Dear colleague,

The March--Dollase pole density that you fit to your needle-like grains assumes that all directions in the film plane are equivalent. I show here where this assumption enters, what changes without it, and how large the change is at $r=1.5$.

Let $z$ be the film normal and $\mathbf{n}=(\sin a\cos\varphi,\ \sin a\sin\varphi,\ \cos a)$ the axis of a needle. Since $\mathbf{n}$ and $-\mathbf{n}$ describe the same needle, the hemisphere $0\le a\le\pi/2$ holds all orientations. I take grains of equal volume and define the pole density $W$ so that the fraction of them in the solid angle $d\Omega$ is $W\,d\Omega/2\pi$. Let the needle axis be the normal of the diffracting planes, and let no other planes of the grain contribute to that reflection. In kinematic diffraction from independent grains, $W(\mathbf{n})$ is then the integrated intensity with the scattering vector along $\mathbf{n}$, divided by that of an otherwise identical random film in the same geometry.

The result in question is that
\begin{equation}\label{md}
W_0(a)=\left(r^2\cos^2a+\frac{\sin^2a}{r}\right)^{-3/2}
\end{equation}
averages to one over the hemisphere for every $r>0$, with $W_0(0)=r^{-3}$ and $W_0(\pi/2)=r^{3/2}$. For $r>1$ the bracket is smallest at $a=\pi/2$, so the needles favour the film plane and the maximum is a ring of uniform height.

\paragraph{Where the assumption enters.}
The model has three premises. First, the axes start out uniformly distributed. Second, each axis turns like a material line under a homogeneous deformation $F=\mathrm{diag}(\lambda_x,\lambda_y,\lambda_z)$ with positive stretches, so that $\mathbf{n}_0$ goes into $\mathbf{n}=F\mathbf{n}_0/|F\mathbf{n}_0|$. Third, $\lambda_x=\lambda_y$. I keep the first two throughout and examine the third.

A thin cone of unit length and solid angle $d\Omega_0$ about $\mathbf{n}_0$ has the volume $d\Omega_0/3$. The deformation multiplies this volume by $\det F$ and produces a cone of length $\rho=|F\mathbf{n}_0|=1/|F^{-1}\mathbf{n}|$ and solid angle $d\Omega$. Hence $\rho^3\,d\Omega=\det F\,d\Omega_0$. Both cones hold the same needles, so
\begin{equation}\label{jac}
W(\mathbf{n})=\frac{d\Omega_0}{d\Omega}=\frac{1}{\det F\;|F^{-1}\mathbf{n}|^{3}} .
\end{equation}
Because $F$ maps the upper hemisphere of directions one to one onto itself,
\begin{equation}\label{norm}
\frac{1}{2\pi}\int W\,d\Omega=\frac{1}{2\pi}\int d\Omega_0=1 .
\end{equation}
The normalisation thus expresses the conservation of grains, and it has not used the third premise.

Multiplying $F$ by a positive constant leaves Eq.~(\ref{jac}) unchanged, so I may set $\det F=1$ and write
\begin{equation}
\lambda_x=r^{1/2}e^{\varepsilon},\qquad \lambda_y=r^{1/2}e^{-\varepsilon},\qquad \lambda_z=\frac{1}{r}.
\end{equation}
The in-plane anisotropy is $\varepsilon=\frac12\ln(\lambda_x/\lambda_y)$, and I put $x$ along the larger in-plane stretch, so that $\varepsilon\ge0$. Equation~(\ref{jac}) becomes
\begin{equation}\label{full}
W(a,\varphi)=\left(r^2\cos^2a+g(\varphi)\,\frac{\sin^2a}{r}\right)^{-3/2},
\end{equation}
with
\begin{equation}
g(\varphi)=e^{-2\varepsilon}\cos^2\varphi+e^{2\varepsilon}\sin^2\varphi=\cosh2\varepsilon-\sinh2\varepsilon\,\cos2\varphi .
\end{equation}
The third premise enters at this point: it sets $g=1$ and reduces Eq.~(\ref{full}) to Eq.~(\ref{md}).

\paragraph{The first correction.}
Define the weight of the in-plane term in the bracket of Eq.~(\ref{md}),
\begin{equation}
s(a)=\frac{\sin^2a}{r^3\cos^2a+\sin^2a},
\end{equation}
which rises from zero at the normal to one in the plane. Then $W=W_0\,[1+s(g-1)]^{-3/2}$, where $g-1=-2\varepsilon\cos2\varphi+2\varepsilon^2+O(\varepsilon^3)$. For small $\varepsilon$ the binomial series gives
\begin{equation}\label{series}
\frac{W}{W_0}=1+3\varepsilon s\cos2\varphi+\varepsilon^2\left(\frac{15}{2}s^2\cos^22\varphi-3s\right)+O(\varepsilon^3).
\end{equation}
The first correction is a twofold modulation in azimuth. Its relative amplitude $3\varepsilon s$ vanishes at the normal and is greatest in the film plane, where your needles are concentrated.

Along the three axes Eq.~(\ref{full}) gives, without expansion,
\begin{equation}\label{axes}
W_x=r^{3/2}e^{3\varepsilon},\qquad W_y=r^{3/2}e^{-3\varepsilon},\qquad W_z=r^{-3}.
\end{equation}
At fixed $r$, the density at the normal is therefore independent of $\varepsilon$. The bracket in Eq.~(\ref{full}) is a mean of $e^{-2\varepsilon}/r$, $e^{2\varepsilon}/r$ and $r^2$ with the weights $n_x^2$, $n_y^2$ and $n_z^2$. For $r>1$ and $\varepsilon>0$ the first of these three values is the smallest, so the ring gives way to a peak of height $W_x$ along $\pm x$.

\paragraph{A scan at one azimuth.}
Suppose that you scan $a$ at fixed $\varphi$ and integrate as though the film had axial symmetry. With $u=\cos a$ and $A=g/r$ you obtain
\begin{equation}\label{scan}
N(\varphi)=\int_0^{\pi/2}W\sin a\,da
=\left[\frac{u}{A\sqrt{A+(r^2-A)u^2}}\right]_{u=0}^{u=1}=\frac{1}{g},
\end{equation}
which is $1+2\varepsilon\cos2\varphi$ to first order. Dividing Eq.~(\ref{full}) by this number gives
\begin{equation}\label{apparent}
\frac{W}{N}=\left(r_\varphi^2\cos^2a+\frac{\sin^2a}{r_\varphi}\right)^{-3/2},
\qquad r_\varphi=r\,g^{-1/3}.
\end{equation}
This is again a March--Dollase function, with $r_\varphi=r\,(1+\frac23\varepsilon\cos2\varphi)$ to first order. A perfect fit to one such scan, with a free scale factor, is consequently no evidence for axial symmetry: it occurs for every $\varepsilon$, and it returns $r_\varphi$ in place of $r$.

\paragraph{A spinning sample.}
If you average uniformly over $\varphi$, the first-order term of Eq.~(\ref{series}) drops out. So do all odd orders, because reversing the sign of $\varepsilon$ is equivalent to shifting $\varphi$ by $\pi/2$. The average is
\begin{equation}\label{spun}
\frac{\overline{W}}{W_0}=1+\varepsilon^2\left(\frac{15}{4}s^2-3s\right)+O(\varepsilon^4).
\end{equation}
In the film plane the relative correction is $+\frac34\varepsilon^2$. The second-order term changes sign at $s=4/5$, that is at $\tan a=2r^{3/2}$, and is negative between this angle and the normal.

Its gain and loss cancel, as Eq.~(\ref{norm}) requires. At $\varepsilon=0$ we have $s=\sin^2a_0$, where $a_0$ is the initial polar angle of the needle, and $W_0\,d\Omega=d\Omega_0$. The means of $s$ and $s^2$ weighted with $W_0$ are therefore $2/3$ and $8/15$, and $\frac{15}{4}\cdot\frac{8}{15}-3\cdot\frac23=0$.

\paragraph{The size at your value of $r$.}
For $r=1.5$, Eq.~(\ref{md}) gives 0.296 at the normal and 1.84 in the plane. The value of $r$ does not fix $\varepsilon$, so I assume $\varepsilon=0.05$, a stretch ratio $\lambda_x/\lambda_y=1.105$. The corrected values below belong to this model film. The middle column of numbers includes the leading correction, which is of second order in the last row and of first order in the others.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & $\varepsilon=0$ & With leading correction & From Eq.~(\ref{full}) \\
\hline
Peak density $W_x$ & 1.837 & 2.113 & 2.134 \\
In-plane minimum $W_y$ & 1.837 & 1.562 & 1.581 \\
Scan integral $N$ at $\varphi=0$ & 1 & 1.100 & 1.105 \\
Fitted $r_\varphi$ at $\varphi=0$ & 1.5 & 1.550 & 1.551 \\
Spun density $\overline{W}(\pi/2)$ & 1.837 & 1.841 & 1.841 \\
\hline
\end{tabular}
\end{center}

The first-order term raises the peak by 15.0\,\%, against 16.2\,\% from the closed form. Of the difference of 1.183 percentage points, the second-order term $\frac92\varepsilon^2$ supplies 1.125. The parameter fitted to a single scan ranges from 1.451 at $\varphi=\pi/2$ to 1.551 at $\varphi=0$. Spinning reduces the leading correction in the plane to 0.1875\,\%, smaller than the first-order one by the factor $4/\varepsilon=80$, and its sign change lies at $a=74.8^\circ$.

Compared with the March--Dollase density $W_0$ at $r=1.5$, the polar scan of Eq.~(\ref{full}) for the same $r$ and the assumed $\varepsilon=0.05$ runs higher at $\varphi=0$ and lower at $\varphi=\pi/2$. The three curves in the figure meet at the normal and separate towards the film plane, where the two scans reach $W_x=2.134$ and $W_y=1.581$ on either side of $W_0(\pi/2)=1.837$. Each scan is itself a scaled March--Dollase function, so the anisotropy shows only when you compare different azimuths.

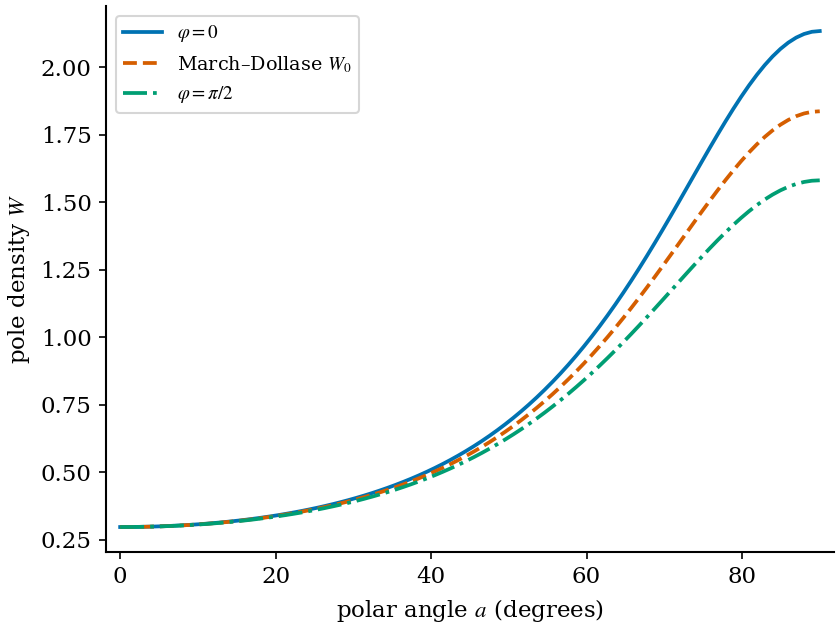

You can determine $\varepsilon$ from an azimuthal scan in the film plane, whose maximum and minimum are $W_x$ and $W_y$. Equation~(\ref{axes}) gives
\begin{equation}
\varepsilon=\frac16\ln\frac{W_x}{W_y},\qquad r=(W_xW_y)^{1/3}=W_z^{-1/3}.
\end{equation}
The two expressions for $r$ agree for every $\varepsilon$, so a disagreement would mean that one of the first two premises fails. If those premises hold, the peak density exceeds $r^{3/2}$ by less than a fraction $\delta$ when $\varepsilon<\frac13\ln(1+\delta)$, or equivalently $W_x/W_y<(1+\delta)^2$. For $\delta=0.01$ this requires $\varepsilon<0.0033$, that is, a ratio of maximum to minimum below 1.0201 in your azimuthal scan.

With best regards